\textbf{Student:} My plan for the new resist has some lots exposed at deliberately shifted doses, so that we learn how linewidth responds. That spoils good lots. Why not keep the shifts as small as possible?

\textbf{Lecturer:} Because a poorly learned response spoils the later lots. The two losses can be added and their sum minimised. First we need premises. Let $y$ be the deviation of a lot's mean linewidth from target, and let $d$ be the fractional change of dose from nominal. In the dither phase, lots $i=1,\dots,m$ obey
\begin{equation}
y_i = b\,d_i + e_i ,
\label{eq:dither}
\end{equation}
where the gain $b\neq 0$ is constant and unknown. The noise terms $e_i$ have mean zero and variance $\sigma^2$, and they are uncorrelated with one another. The dither values $d_i$ are fixed in advance. Their energy is
\begin{equation}
E=\sum_{i=1}^{m} d_i^2>0 .
\label{eq:energy}
\end{equation}

\textbf{Student:} And the later lots?

\textbf{Lecturer:} There are $N$ of them. Lot $t$ would miss the target by a known amount $w_t$ at nominal dose. With a dose correction $u_t$ it gives
\begin{equation}
y_t=w_t+b\,u_t+e_t .
\label{eq:later}
\end{equation}
The $w_t$ are fixed numbers, and each later $e_t$ has mean zero and variance $\sigma^2$ and is independent of the dither data. The gain estimate is frozen after the dither phase, so the later lots do not refine it. The loss of a lot is $y^2$.

\textbf{Student:} But noise contributes to that loss whatever we do. Shouldn't it be in the bill?

\textbf{Lecturer:} It is in the total loss, but it cancels from the excess. Define the excess as the expected loss minus that of a controller which knows $b$. Such a controller needs no dither and applies
\begin{equation}
u_t^{*}=-\frac{w_t}{b}
\label{eq:ideal}
\end{equation}
to the later lots. Its deviation is pure noise in every lot, with expected loss $\sigma^2$. The size of the corrections is measured by
\begin{equation}
U^2=\frac1N\sum_{t=1}^{N}(u_t^{*})^2,
\qquad
\sum_{t=1}^{N}w_t^2=N b^2U^2 ,
\label{eq:rms}
\end{equation}
where the second relation follows from (\ref{eq:ideal}). We take $U>0$ and $\sigma>0$.

\textbf{Student:} Then start with the damage done by the dither.

\textbf{Lecturer:} Square (\ref{eq:dither}) and take the expectation. The cross term $2b\,d_i e_i$ has mean zero, so lot $i$ has expected loss $b^2d_i^2+\sigma^2$. Subtracting $\sigma^2$ and summing gives
\begin{equation}
L_{\mathrm{dither}}=b^2\sum_{i=1}^{m}d_i^2=b^2E .
\label{eq:Ldither}
\end{equation}

\textbf{Student:} That assumes the nominal dose is right on target. Suppose all dither lots share an offset $c$ that nobody knows.

\textbf{Lecturer:} Then use balanced dither, with $\sum_i d_i=0$. Compare the dithered lots with the same lots at nominal dose. The extra loss is
\begin{equation}
\sum_{i=1}^{m}\left[(c+b d_i)^2-c^2\right]
=2bc\sum_{i=1}^{m}d_i+b^2\sum_{i=1}^{m}d_i^2=b^2E .
\label{eq:offset}
\end{equation}
The linear term vanishes by balance, so the dither loss keeps its form.

\textbf{Student:} Fine. How well does this buy me the gain?

\textbf{Lecturer:} Estimate it by least squares, that is, choose $g$ to minimise $\sum_i(y_i-g d_i)^2$. Setting the derivative with respect to $g$ to zero gives $\sum_i d_i(y_i-g d_i)=0$. The second derivative is $2E>0$, so the solution is the minimum:
\begin{equation}
\hat b=\frac{\sum_i d_i y_i}{\sum_i d_i^2}
=b+\frac{1}{E}\sum_{i=1}^{m}d_i e_i .
\label{eq:estimate}
\end{equation}
The second form comes from inserting (\ref{eq:dither}). The error has mean zero. Since the noise terms are uncorrelated, their variances add:
\begin{equation}
\operatorname{Var}(\hat b)
=\frac{1}{E^2}\sum_{i=1}^{m}d_i^2\sigma^2
=\frac{\sigma^2}{E} .
\label{eq:variance}
\end{equation}

\textbf{Student:} And my offset $c$? It would enter $\hat b$ too.

\textbf{Lecturer:} It would add $c\sum_i d_i/E$ to (\ref{eq:estimate}), which is zero for balanced dither. So (\ref{eq:variance}) also survives.

\textbf{Student:} The number of dither lots has disappeared. Surely twenty lots teach more than two?

\textbf{Lecturer:} At equal amplitude they do, because they carry more energy. At equal energy, (\ref{eq:Ldither}) and (\ref{eq:variance}) are the same for both. If an even number $m$ of lots is split equally between $+\delta$ and $-\delta$, then
\begin{equation}
E=m\delta^2,\qquad \delta=\sqrt{\frac{E}{m}} .
\label{eq:amplitude}
\end{equation}
More lots allow a smaller shift per lot.

\textbf{Student:} Now the later lots. I would put $\hat b$ where the ideal rule has $b$.

\textbf{Lecturer:} That is the rule we analyse: $u_t=-w_t/\hat b$, for $\hat b\neq0$. Write the relative gain error as $x$, so that $\hat b=b(1+x)$. Then (\ref{eq:later}) becomes
\begin{equation}
y_t=w_t\left(1-\frac{b}{\hat b}\right)+e_t
=w_t\,\frac{x}{1+x}+e_t .
\label{eq:residual}
\end{equation}
Hold the dither data fixed, so that $x$ is a fixed number. The new noise $e_t$ still has mean zero, hence the cross term averages to zero. Subtract $\sigma^2$ per lot, sum over $t$ and use (\ref{eq:rms}):
\begin{equation}
L_{\mathrm{later}}(x)=N b^2U^2\left(\frac{x}{1+x}\right)^2 .
\label{eq:exactlater}
\end{equation}

\textbf{Student:} So average this over $x$ and we are done.

\textbf{Lecturer:} Try it with Gaussian dither noise. Then $x$ is Gaussian, and its density is positive at $x=-1$, where $\hat b=0$. With $v=1+x$, the integrand near that point behaves as a positive constant times $1/v^2$. Its integral diverges at $v=0$, so the full average is infinite.

\textbf{Student:} Then the plan has infinite cost, and the optimisation is meaningless!

\textbf{Lecturer:} The full average is the wrong object for this rule. The law concerns the small-error loss, which we define as the average of the leading term of (\ref{eq:exactlater}) in $x$. For $|x|<1$,
\begin{equation}
\left(\frac{x}{1+x}\right)^2=x^2-2x^3+3x^4-\cdots ,
\label{eq:series}
\end{equation}
so the leading term is $N b^2U^2x^2$. By (\ref{eq:variance}), $x=(\hat b-b)/b$ has mean zero and variance
\begin{equation}
s^2=\frac{\sigma^2}{b^2E} .
\label{eq:s}
\end{equation}
The average of the leading term is therefore
\begin{equation}
L_{\mathrm{later}}=N b^2U^2s^2=\frac{N U^2\sigma^2}{E} .
\label{eq:Llater}
\end{equation}
This step uses the mean and variance of the noise and no Gaussian form.

\textbf{Student:} One loss grows with $E$ and the other falls. I would set them equal, but that is a guess, not a proof.

\textbf{Lecturer:} Here is the proof. The total small-error excess loss is
\begin{equation}
L(E)=b^2E+\frac{N U^2\sigma^2}{E} .
\label{eq:total}
\end{equation}
Complete the square:
\begin{equation}
L(E)=\left(|b|\sqrt E-\frac{U\sigma\sqrt N}{\sqrt E}\right)^2
+2|b|U\sigma\sqrt N .
\label{eq:square}
\end{equation}
Expanding the square gives the two terms of (\ref{eq:total}) and the product $-2|b|U\sigma\sqrt N$, which the last term cancels. A square cannot be negative. It vanishes when $|b|E=U\sigma\sqrt N$, so over all $E>0$ the minimum is unique:
\begin{equation}
E^{*}=\frac{U\sigma\sqrt N}{|b|},
\qquad
L^{*}=2|b|U\sigma\sqrt N .
\label{eq:law}
\end{equation}
Your guess holds: at $E^{*}$ each of the two losses equals $|b|U\sigma\sqrt N$.

\textbf{Student:} If I run four times as many lots, I pay twice as much for learning?

\textbf{Lecturer:} Yes, with $b$, $U$ and $\sigma$ unchanged. The best dither energy also doubles, and the excess loss per later lot, $L^{*}/N$, halves.

\textbf{Student:} I still distrust the small-error step. You optimise a formula and then hope the errors are small.

\textbf{Lecturer:} We can compute the error that the optimum implies. Put $E^{*}$ into (\ref{eq:s}):
\begin{equation}
(s^{*})^2=\frac{\sigma}{|b|U\sqrt N} .
\label{eq:sstar}
\end{equation}
For fixed $b$, $U$ and $\sigma$ it tends to zero as $N$ grows. The premise is thus a condition on the plan: $|b|U\sqrt N$ must be large compared with $\sigma$.

\textbf{Student:} Why learn at all? I could leave every dose at nominal.

\textbf{Lecturer:} Then the later lots keep their deviations $w_t$, and by (\ref{eq:rms}) the excess loss is
\begin{equation}
L_0=\sum_{t=1}^{N}w_t^2=N b^2U^2 .
\label{eq:none}
\end{equation}
Divide (\ref{eq:law}) by this and compare with (\ref{eq:sstar}):
\begin{equation}
\frac{L^{*}}{L_0}=\frac{2\sigma}{|b|U\sqrt N}=2(s^{*})^2 .
\label{eq:ratio}
\end{equation}
In the small-error account, learning pays when $(s^{*})^2<1/2$. The quantity that controls the approximation also decides whether the dither is worth its cost.

\textbf{Student:} Here is my real objection. To choose $E^{*}$ I need $|b|$, which is the very thing I am trying to learn.

\textbf{Lecturer:} So you plan with a guess $b_0\neq0$, and we ask what a wrong guess costs. The known deviations have root mean square size
\begin{equation}
W=\sqrt{\frac1N\sum_{t=1}^{N}w_t^2}=|b|U .
\label{eq:W}
\end{equation}
Unlike $U$, this can be computed without knowing $b$. In terms of $W$ the law reads
\begin{equation}
E^{*}=\frac{W\sigma\sqrt N}{b^2},
\qquad
L^{*}=2W\sigma\sqrt N .
\label{eq:lawW}
\end{equation}

\textbf{Student:} The gain has dropped out of the minimum cost. Does a process with a large gain not suffer more from dither?

\textbf{Lecturer:} It suffers more per unit of dither energy, but it needs less energy. At fixed $W$, the optimal energy falls as $1/b^2$, and the product $b^2E^{*}$ stays the same. Now plan with $b_0$, that is, choose $E_0=W\sigma\sqrt N/b_0^2$. Put this energy and $U=W/|b|$ into (\ref{eq:total}), and write $k=(b/b_0)^2$:
\begin{equation}
L(E_0)=W\sigma\sqrt N\left(k+\frac1k\right),
\qquad
\frac{L(E_0)}{L^{*}}=\frac12\left(k+\frac1k\right) .
\label{eq:guess}
\end{equation}
The first term is the dither loss and the second is the later loss. The ratio is unchanged when $k$ becomes $1/k$, so guessing the gain too large or too small by the same factor costs the same. The sign of the guess does not matter, because only $b_0^2$ enters the planned energy.

\textbf{Student:} Then give me numbers for my resist. There are 400 lots to correct after the dither phase.

\textbf{Lecturer:} We use a model resist with assumed parameters. Its gain magnitude is an assumed 40 nm per unit fractional dose, which is 0.40 nm per percent of dose. The noise standard deviation is an assumed 0.4 nm, and the later fractional dose corrections have an assumed root mean square size of 0.03. The dither is spread over an assumed 20 lots, half at higher and half at lower dose. From (\ref{eq:law}), the best energy is
\begin{equation}
E^{*}=0.00600 .
\end{equation}
By (\ref{eq:amplitude}), each dither lot is shifted by 1.73 percent of the nominal dose.

\textbf{Student:} And the bill?

\textbf{Lecturer:} The minimum small-error excess loss is 19.2 nm$^2$ in total, or 0.0480 nm$^2$ per later lot. Half of the total is paid during the dither and half afterwards. Leaving all doses at nominal would give an excess of 576 nm$^2$ instead.

How much does the bill grow if the dither energy misses its best value? The plot shows the small-error excess loss and its two parts against $E$, with $N=400$, $|b|=40$ nm, $\sigma=0.4$ nm and $U=0.03$ held fixed. The total is lowest where the two parts cross, and on the logarithmic energy axis it rises equally on both sides, through the later loss at low energy and through the dither loss at high energy.

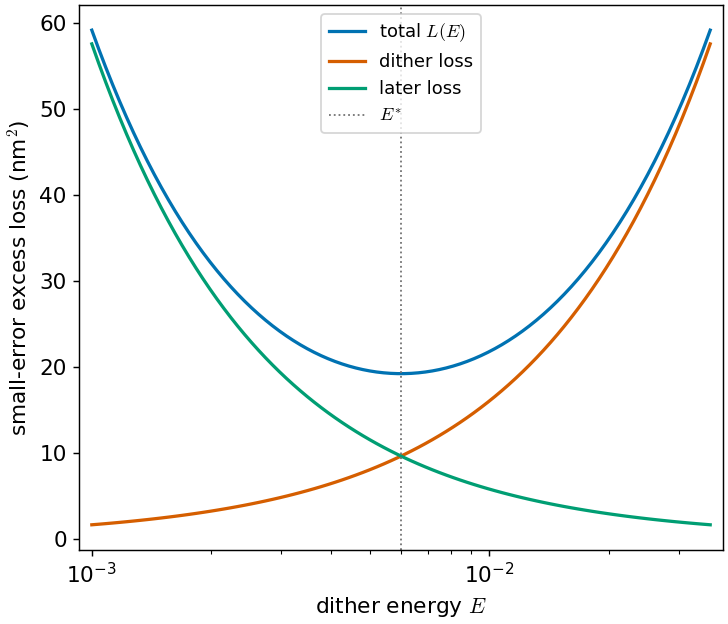

\textbf{Student:} How small is the ``small'' error?

\textbf{Lecturer:} The relative standard deviation of the learned gain is 12.9 percent. For a sharper check, assume Gaussian noise and average the full expression (\ref{eq:exactlater}) over $|x|\le 1/2$, counting the rest as zero. This contribution is 1.17 times the later loss in (\ref{eq:Llater}). The probability of the excluded region $|x|>1/2$ is 0.011 percent.

\textbf{Student:} Suppose I had planned with a wrong gain.

\textbf{Lecturer:} Take an assumed planning guess of 30 nm per unit fractional dose. The known deviations have $W=1.20$ nm, so you would choose the energy 0.0107. By (\ref{eq:guess}), the small-error loss becomes 22.5 nm$^2$, which is 1.17 times the minimum.